\section*{Appendix: Energy release rate and stress intensity for a crack beside a thin interlayer}

\subsection*{1. Premises and conventions}

A layer of material 2 and thickness $h$ lies between two blocks of material 1. Cartesian axes have their origin at the crack tip. The crack occupies $x_2=0$, $x_1<0$, on the upper interface of the layer. Material 1 fills $x_2>0$ and $x_2<-h$; material 2 fills $-h<x_2<0$. The premises are as follows.
\begin{enumerate}
\item Both materials are homogeneous, isotropic and linearly elastic. The deformation is plane strain, without body forces or residual stress. Bonded interfaces transmit traction and displacement continuously, and the crack faces carry no traction.
\item The crack length and every other in-plane dimension of the body are of order $L$ or larger, and $h/L\to0$. At distances $h\ll r\ll L$ the field in the blocks tends to the singular field of the same crack in a homogeneous body of material 1 under the same loads. Its complex stress intensity factor is $K_\infty=K_I+iK_{II}$. Stresses and displacement gradients in the layer are there bounded by a constant times $r^{-1/2}$.
\item For $r\ll h$ the leading field is that of two bonded half-planes, with complex potentials bounded by a constant times $r^{-1/2}$.
\end{enumerate}

With shear modulus $\mu_j$, Young's modulus $E_j$ and Poisson ratio $\nu_j$, define
\begin{equation}
\kappa_j=3-4\nu_j,\qquad E_j'=\frac{E_j}{1-\nu_j^2}=\frac{8\mu_j}{\kappa_j+1},\qquad
\frac1{E_*}=\frac12\left(\frac1{E_1'}+\frac1{E_2'}\right),
\label{moduli}
\end{equation}
and the Dundurs parameters
\begin{equation}
\alpha=\frac{E_1'-E_2'}{E_1'+E_2'},\qquad
\beta=\frac{\mu_1(\kappa_2-1)-\mu_2(\kappa_1-1)}{\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)} .
\label{dundurs}
\end{equation}
The aim is to relate the stress intensity factor $K$ at the interface tip to $K_\infty$.

\subsection*{2. Conservation of $J$ across the layer}

For a contour $\Gamma$ running counterclockwise from the lower to the upper crack face, with outward normal $n$ and strain energy density $W$, let
\begin{equation}
J(\Gamma)=\int_\Gamma\left(Wn_1-\sigma_{ij}n_j\,\partial_1u_i\right)ds .
\label{J}
\end{equation}
Inside either material the moduli are constant, so $\partial_1W=\sigma_{ij}\partial_1\partial_ju_i$. Together with equilibrium, $\partial_j\sigma_{ij}=0$, this gives
\begin{equation}
\partial_j\left(W\delta_{1j}-\sigma_{ij}\partial_1u_i\right)
=\partial_1W-\sigma_{ij}\partial_j\partial_1u_i=0 .
\end{equation}
At a bonded interface the normal is along $x_2$, and the flux through it is $-\sigma_{i2}\partial_1u_i$. Both factors are continuous: the first because traction is continuous, the second because displacement is continuous along the whole interface. The crack faces have $n_1=0$ and $\sigma_{i2}=0$ and contribute nothing. The divergence theorem, applied to each material between two contours and summed, therefore gives equal $J$ on both contours, even when one of them crosses the layer.

Take a small circle with $r\ll h$ and a large one with $h\ll r\ll L$. On the large circle the integrand is quadratic in quantities of order $r^{-1/2}$. The two arcs inside the layer have total length of order $h$, so their contribution is of order $h/r$ and tends to zero. The remaining arcs give the value of $J$ for the homogeneous singular field. Hence
\begin{equation}
J_{\rm tip}=J_\infty .
\label{balance}
\end{equation}

\subsection*{3. The field at the interface tip}

In each material, with $z=x_1+ix_2$, the plane elastic field follows from potentials $\Phi$ and $\Omega$ (the Kolosov--Muskhelishvili representation):
\begin{align}
\sigma_{11}+\sigma_{22}&=4\,{\rm Re}\,\Phi,\\
\sigma_{22}+i\sigma_{12}&=\overline{\Phi}+\Omega+(\bar z-z)\Phi',\\
2\mu\,\partial_1(u_1-iu_2)&=\kappa\overline{\Phi}-\Omega-(\bar z-z)\Phi' .
\end{align}
Subscript 1 denotes the upper and subscript 2 the lower half-plane. On $x_2=0$ the terms with $\bar z-z$ vanish. Write $\tilde\Phi(z)=\overline{\Phi(\bar z)}$, which is analytic in the half-plane opposite to that of $\Phi$.

Traction is continuous on the entire line $x_2=0$: by bonding for $x_1>0$, and as zero on both faces for $x_1<0$. Thus
\begin{equation}
\Omega_1-\tilde\Phi_2=\Omega_2-\tilde\Phi_1\qquad(x_2=0).
\end{equation}
The left side is analytic above the line and the right side below it, so together they define one function analytic except possibly at $z=0$. Its bound $r^{-1/2}$ makes the singularity at the origin removable and makes the function vanish at infinity. By Liouville's theorem it is zero, hence $\tilde\Phi_2=\Omega_1$ and $\tilde\Phi_1=\Omega_2$. With the displacement jump $\delta_i=u_i^+-u_i^-$, the conditions on the line involve
\begin{align}
\sigma_{22}+i\sigma_{12}&=\Omega_1+\Omega_2,\label{trac}\\
\partial_1(\delta_1-i\delta_2)&=A\,\Omega_2-B\,\Omega_1,\label{jump}\\
A=\frac{\kappa_1}{2\mu_1}+\frac1{2\mu_2},&\qquad
B=\frac{\kappa_2}{2\mu_2}+\frac1{2\mu_1}.
\end{align}
Since $(\kappa_j+1)/(2\mu_j)=4/E_j'$, the sum is $A+B=8/E_*$. Dividing numerator and denominator of $\beta$ by $2\mu_1\mu_2$ gives $\beta=(B-A)/(A+B)$. Therefore
\begin{equation}
A=\frac{4(1-\beta)}{E_*},\qquad B=\frac{4(1+\beta)}{E_*}.
\label{AB}
\end{equation}

Set $\Omega_1=AF$ above and $\Omega_2=BF$ below the line. The vanishing jump (\ref{jump}) on the bonded part makes $F$ continuous there, so $F$ is analytic outside the cut $x_1\le0$. Zero traction on the cut requires
\begin{equation}
AF^++BF^-=0 .
\label{cut}
\end{equation}
Try $F=Cz^s$ with $s=-\tfrac12+i\varepsilon$ and $-\pi<\arg z<\pi$. Then $F^+/F^-=e^{2\pi is}=-e^{-2\pi\varepsilon}$, and (\ref{cut}) is satisfied if
\begin{equation}
\varepsilon=\frac1{2\pi}\ln\frac AB=\frac1{2\pi}\ln\frac{1-\beta}{1+\beta}.
\label{eps}
\end{equation}
Any other admissible $F$, divided by $z^s$, is continuous across the cut and bounded, and so is constant by Liouville's theorem. The form of the leading field is thus fixed.

Define $K$ by the traction ahead of the tip. Equation (\ref{trac}) gives, for $x_1=x>0$,
\begin{equation}
\sigma_{22}+i\sigma_{12}=(A+B)Cx^{-1/2+i\varepsilon}
=\frac{K\,x^{i\varepsilon}}{\sqrt{2\pi x}} .
\label{Kdef}
\end{equation}
Here $x^{i\varepsilon}=e^{i\varepsilon\ln x}$, with $x$ measured in a fixed unit of length. Changing that unit alters the phase of $K$ but not $|K|$, if stresses and the factor $\sqrt{x}$ keep their units.

Behind the tip, at $x_1=-r$, (\ref{cut}) turns (\ref{jump}) into $\partial_1(\delta_1-i\delta_2)=B(A+B)F^-$. On the lower face $F^-=iCe^{\pi\varepsilon}r^{-1/2+i\varepsilon}$, and $e^{\pi\varepsilon}=\sqrt{A/B}$. Hence
\begin{equation}
\partial_1(\delta_1-i\delta_2)=i\sqrt{AB}\,\frac{K\,r^{-1/2+i\varepsilon}}{\sqrt{2\pi}} .
\label{slope}
\end{equation}
Using $\partial_1=-d/dr$, integrating from $\delta=0$ at the tip and multiplying by $i$ yields
\begin{equation}
\delta_2+i\delta_1=\frac{\sqrt{AB}\,K\,r^{1/2+i\varepsilon}}
{\sqrt{2\pi}\left(\tfrac12+i\varepsilon\right)} .
\label{delta}
\end{equation}

\subsection*{4. Energy release rate at the tip}

The moduli do not vary along $x_1$ and the faces are traction-free, so by Rice's theorem $J$ equals the potential energy released per unit area of crack advance, $G$. In a linear elastic body this energy equals the work needed to close an advance $\Delta$ again:
\begin{equation}
G=\lim_{\Delta\to0}\frac1{2\Delta}\,{\rm Re}\int_0^\Delta
\overline{(\sigma_{22}+i\sigma_{12})(x)}\;(\delta_2+i\delta_1)(\Delta-x)\,dx .
\end{equation}
The real part reproduces $\sigma_{22}\delta_2+\sigma_{12}\delta_1$. Insert (\ref{Kdef}) and (\ref{delta}) and set $x=\Delta\xi$. The factors $\Delta^{\pm i\varepsilon}$ cancel, and the required integral is a beta function:
\begin{equation}
\begin{aligned}
\int_0^1\xi^{-1/2-i\varepsilon}(1-\xi)^{1/2+i\varepsilon}d\xi
&=\Gamma\!\left(\tfrac12-i\varepsilon\right)\Gamma\!\left(\tfrac32+i\varepsilon\right)\\
&=\left(\tfrac12+i\varepsilon\right)\frac{\pi}{\cosh\pi\varepsilon}.
\end{aligned}
\label{betaint}
\end{equation}
The last step uses $\Gamma(\tfrac32+i\varepsilon)=(\tfrac12+i\varepsilon)\Gamma(\tfrac12+i\varepsilon)$ and the reflection formula. Consequently
\begin{equation}
G=\frac{\sqrt{AB}}{4\cosh\pi\varepsilon}\,|K|^2 .
\end{equation}
From (\ref{AB}), $\sqrt{AB}=4\sqrt{1-\beta^2}/E_*$. From (\ref{eps}), $\beta=-\tanh\pi\varepsilon$, so $1/\cosh\pi\varepsilon=\sqrt{1-\beta^2}$. This gives
\begin{equation}
J_{\rm tip}=G=\frac{1-\beta^2}{E_*}\,|K|^2 .
\label{Gtip}
\end{equation}
For identical materials $\beta=0$ and $E_*=E_1'$. The same calculation then applies to the homogeneous singular field:
\begin{equation}
J_\infty=\frac{|K_\infty|^2}{E_1'}=G_{\rm hom}.
\label{Gfar}
\end{equation}

\subsection*{5. Invariance of $G$ and scaling of $K$}

Equations (\ref{balance}), (\ref{Gtip}) and (\ref{Gfar}) give, in the limit $h/L\to0$,
\begin{equation}
G=G_{\rm hom},\qquad
|K|^2=\frac{E_*}{E_1'(1-\beta^2)}\,|K_\infty|^2 .
\end{equation}
By (\ref{moduli}) and (\ref{dundurs}),
\begin{equation}
\frac{E_*}{E_1'}=\frac{2E_2'}{E_1'+E_2'}=1-\alpha,
\end{equation}
and therefore
\begin{equation}
\boxed{\;|K|=p\,|K_\infty|,\qquad p=\sqrt{\frac{1-\alpha}{1-\beta^2}}\;}
\label{result}
\end{equation}
The interlayer leaves the energy release rate unchanged and rescales the stress intensity. The factor $p$ exceeds 1 when $\alpha<\beta^2$.

The thickness enters through the phase. By (\ref{Kdef}), $Kh^{i\varepsilon}$ has the dimension of $K_\infty$. The problem obtained for $h/L\to0$ is linear and contains no length besides $h$, so
\begin{equation}
Kh^{i\varepsilon}=aK_\infty+b\overline{K_\infty},
\end{equation}
with dimensionless $a$ and $b$ that do not depend on $h$. Taking the squared modulus and using (\ref{result}),
\begin{equation}
\left(|a|^2+|b|^2\right)|K_\infty|^2+2\,{\rm Re}\left(a\bar b\,K_\infty^2\right)=p^2|K_\infty|^2
\end{equation}
for every phase of $K_\infty$. This requires $a\bar b=0$ and $|a|^2+|b|^2=p^2$. For a layer of material 1, $a=1$ and $b=0$. Let $a$ and $b$ depend continuously on the layer's moduli, as a further premise. A change to $a=0$, $b\neq0$ would then have to pass through $a=b=0$, which $p>0$ excludes. Hence $b=0$ and
\begin{equation}
K=p\,h^{-i\varepsilon}e^{i\omega}K_\infty .
\label{phase}
\end{equation}
The real angle $\omega$ does not depend on $h$; the energy balance leaves its value undetermined.

\subsection*{6. Illustration: a TaN layer between SiO$_2$ blocks}

Consider a model of a 20 nm TaN layer between SiO$_2$ blocks. The assumed elastic constants are $E_1=70$ GPa and $\nu_1=0.2$ for the blocks, and $E_2=350$ GPa and $\nu_2=0.25$ for the layer. A crack of half-length $a_c=20$ $\mu$m lies on one interface, far from the outer boundaries, under a remote tension $\sigma=50$ MPa normal to its plane. The ratio $h/a_c$ is 0.001, and the limiting result is applied.

Equations (\ref{moduli}), (\ref{dundurs}) and (\ref{eps}) give $E_1'=72.9$ GPa, $E_2'=373$ GPa, $\alpha=-0.673$, $\beta=-0.259$ and $\varepsilon=0.0845$. For a central crack in an unbounded homogeneous body,
\begin{equation}
K_\infty=\sigma\sqrt{\pi a_c}=0.396\ {\rm MPa\,m^{1/2}} .
\end{equation}
The energy release rate, with or without the layer, is
\begin{equation}
G=\frac{K_\infty^2}{E_1'}=2.15\ {\rm J\,m^{-2}} .
\end{equation}
The scaling factor and the stress intensity at the interface tip are
\begin{equation}
p=1.34,\qquad |K|=p\,K_\infty=0.531\ {\rm MPa\,m^{1/2}} .
\end{equation}
In this model the stiffer layer raises the stress intensity while $G$ stays the same. Doubling $h$, still in the limit $h\ll a_c$, leaves $|K|$ unchanged. By (\ref{phase}) it lowers the phase angle of the traction at a fixed point $x\ll h$ by $\varepsilon\ln2$, which is 3.35 degrees.

The plot below shows $p=|K|/|K_\infty|$ against the Young's modulus $E_2$ of the layer, with $E_1=70$ GPa, $\nu_1=0.2$ and $\nu_2=0.25$ held fixed, together with the value $\sqrt{1-\alpha}$ obtained by neglecting $\beta$. A much more compliant layer lowers the stress intensity at the tip and a much stiffer one raises it, with the crossover close to $E_2=E_1$. Most of the change comes from $\alpha$; the factor containing $\beta$ adds only a small increase.

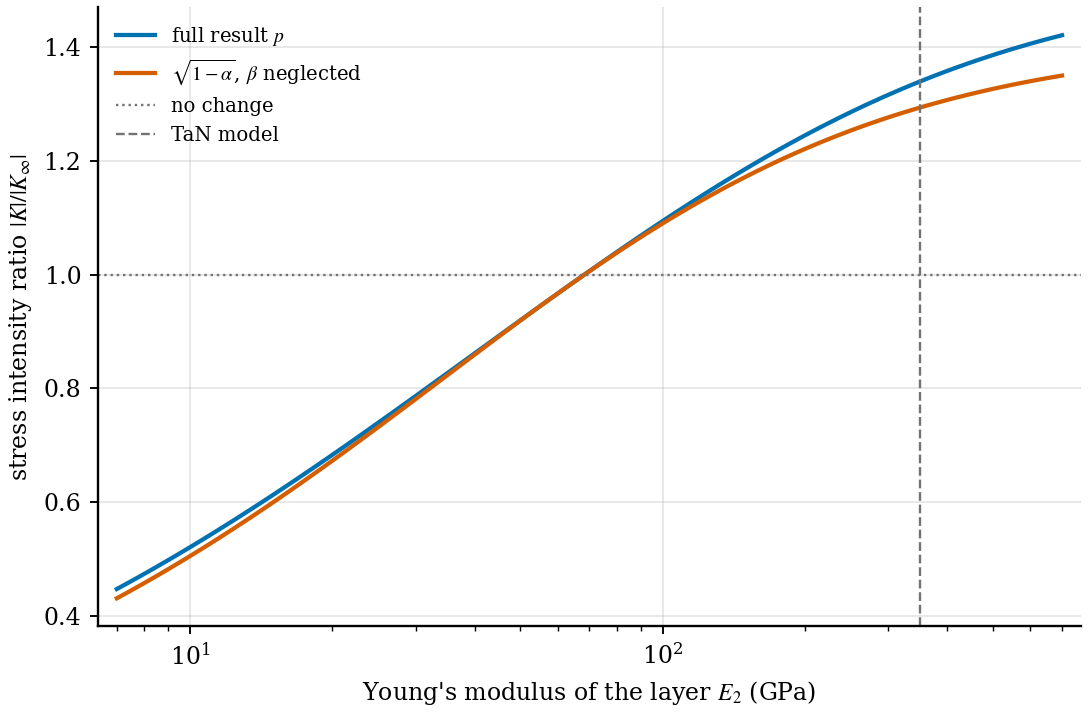

